## Thickness compensation in the delay of a polished line

### Model

A copper line of length $L$, width $w$ and thickness $t$ has its underside at height $h$ above a ground plane, in a uniform dielectric of permittivity $\varepsilon$. It is either isolated or one of a periodic array of identical lines separated by gaps $s$. We take the resistivity $\rho$ to be independent of $t$, set the inductance to zero, and treat the capacitances as those of parallel plates without fringing fields:

$$R=\frac{\rho L}{wt},\qquad C_g=\frac{\varepsilon wL}{h},\qquad C_c=\frac{2m\varepsilon tL}{s}. \tag{1}$$

Here $C_g$ is the capacitance to ground, and $C_c$ is the effective coupling through both sidewalls. The factor $m$ is the voltage across a gap divided by the voltage of the line. For neighbours grounded along their whole length, $m=1$. By symmetry, $m=0$ if all lines are driven alike and $m=2$ if adjacent lines are driven with opposite signs. The isolated line is the limit $s\to\infty$, where $C_c=0$.

The line is driven by an ideal voltage source and is open at its far end. We use the Elmore delay $\tau$, the first moment of the impulse response at that end. With $C=C_g+C_c$, a slice at distance $x$ from the source has capacitance $C\,dx/L$ and charges through the resistance $Rx/L$, so

$$\tau=\int_0^L\frac{Rx}{L}\,\frac{C\,dx}{L}=\frac{RC}{2}=\frac{\rho\varepsilon L^2}{2}\left(\frac{1}{ht}+\frac{2m}{ws}\right). \tag{2}$$

We model erosion as an equal lowering of the flat tops of all lines at fixed $w$, $s$ and $h$. Since $R\propto1/t$ and $C_c\propto t$,

$$\frac{d\ln\tau}{d\ln t}=-1+\frac{C_c}{C}=-f,\qquad f=\frac{C_g}{C_g+C_c}. \tag{3}$$

The fall in sidewall capacitance thus cancels part of the rise in resistance. For a finite loss, write $t=t_0(1-\delta)$ with $0<\delta<1$, the subscript 0 marking values before the loss. The coupling term in (2) does not contain $t$, so the added delay and the relative penalty are

$$\Delta\tau=\frac{R_0C_g}{2}\,\frac{\delta}{1-\delta},\qquad \frac{\Delta\tau}{\tau_0}=f_0\,\frac{\delta}{1-\delta}. \tag{4}$$

### Question

An isolated line (case A) is eroded by a fraction $\delta$. How do the added delay and the relative penalty respond if grounded neighbours are placed beside it (B)? Starting from B, how do they respond to each of these changes?

- C: The gap is halved.
- D: The height above the plane is doubled.
- E: Adjacent lines are driven with opposite signs.
- F: All lines are driven alike.
- G: The same amount of metal is removed by dishing instead of erosion.

### Prediction by reasoning

**A and B.** The isolated line has $f_0=1$, so its delay rises in proportion to its resistance. Neighbours make $f_0<1$ and lower the relative penalty. They change neither $R_0$ nor $C_g$, so the added delay stays the same: it is a smaller fraction of a longer delay.

**C, D and E.** Each change doubles $C_c/C_g$, so all three lower the relative penalty to the same value. In C and E the coupling doubles, which lengthens $\tau_0$ and leaves $\Delta\tau$ unchanged. In D the ground capacitance is halved, which shortens $\tau_0$ and halves $\Delta\tau$.

**F.** With no voltage across the gaps, $C_c=0$. The compensation disappears and the line responds as in A.

**G.** We model dishing as a parabolic hollow of central depth $d<t_0$ that leaves the sidewalls at full height. With $y$ measured across the line from its centre, the cross-section is

$$\int_{-w/2}^{w/2}\left[t_0-d\left(1-\frac{4y^2}{w^2}\right)\right]dy=w\left(t_0-\frac{2d}{3}\right).$$

The metal loss equals that of erosion when $d=3\delta t_0/2$, and the resistance then rises by the same factor $1/(1-\delta)$. The underside and sidewalls keep their areas, so both plate capacitances are unchanged and

$$\frac{\Delta\tau}{\tau_0}=\frac{\delta}{1-\delta}. \tag{5}$$

Both the added delay and the relative penalty exceed those of B by the factor $1/f_0$.

### Calculation

Take a model line with these assumed parameters: $\rho$ = 20 Ω nm, $\varepsilon/\varepsilon_0$ = 3 (with $\varepsilon_0$ the vacuum permittivity), $L$ = 2 mm, $w$ = 300 nm, $t_0$ = 200 nm, $h$ = 100 nm and, in B, $s$ = 200 nm. Equation (1) gives $R_0$ = 667 Ω, $C_g$ = 159 fF and, in B, $C_c$ = 106 fF before the loss.

Let $\delta$ = 0.1, which corresponds to an erosion of 20 nm or a dishing depth of 30 nm. Evaluating $RC/2$ before and after the loss gives the following values for the model.

| Case | $f_0$ | $\tau_0$ (ps) | $\Delta\tau$ (ps) | $\Delta\tau/\tau_0$ (%) |
|---|---|---|---|---|
| A: isolated | 1 | 53.1 | 5.90 | 11.1 |
| B: grounded neighbours | 0.600 | 88.5 | 5.90 | 6.7 |
| C: half the gap | 0.429 | 124.0 | 5.90 | 4.8 |
| D: twice the height | 0.429 | 62.0 | 2.95 | 4.8 |
| E: opposite drive | 0.429 | 124.0 | 5.90 | 4.8 |
| F: like drive | 1 | 53.1 | 5.90 | 11.1 |
| G: dishing | 0.600 | 88.5 | 9.84 | 11.1 |

In B the resistance rises by 11.1% while the total capacitance falls by 4.0%, so their product rises by 6.7%. In G the capacitance does not fall, and the same metal loss adds 1.67 times as much delay. Compensation in this model therefore requires both a voltage across the gaps and a loss of sidewall height.

The plot below shows the relative penalty against the gap $s$ for $\delta$ = 0.1, with the other parameters of each case held fixed. With grounded neighbours the penalty approaches the isolated-line value of 11.1% at wide gaps and falls towards zero as the gap closes; doubling the height or driving adjacent lines with opposite signs gives the same penalty at twice the gap. With like drive or dishing it stays at the isolated-line value for every gap.

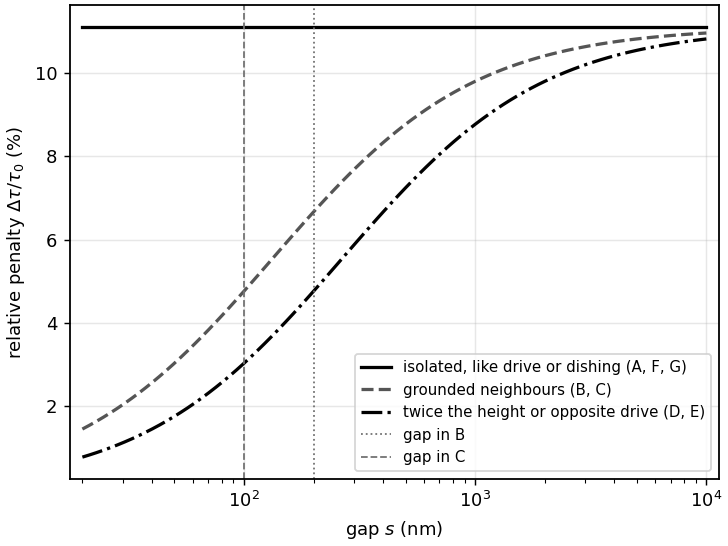

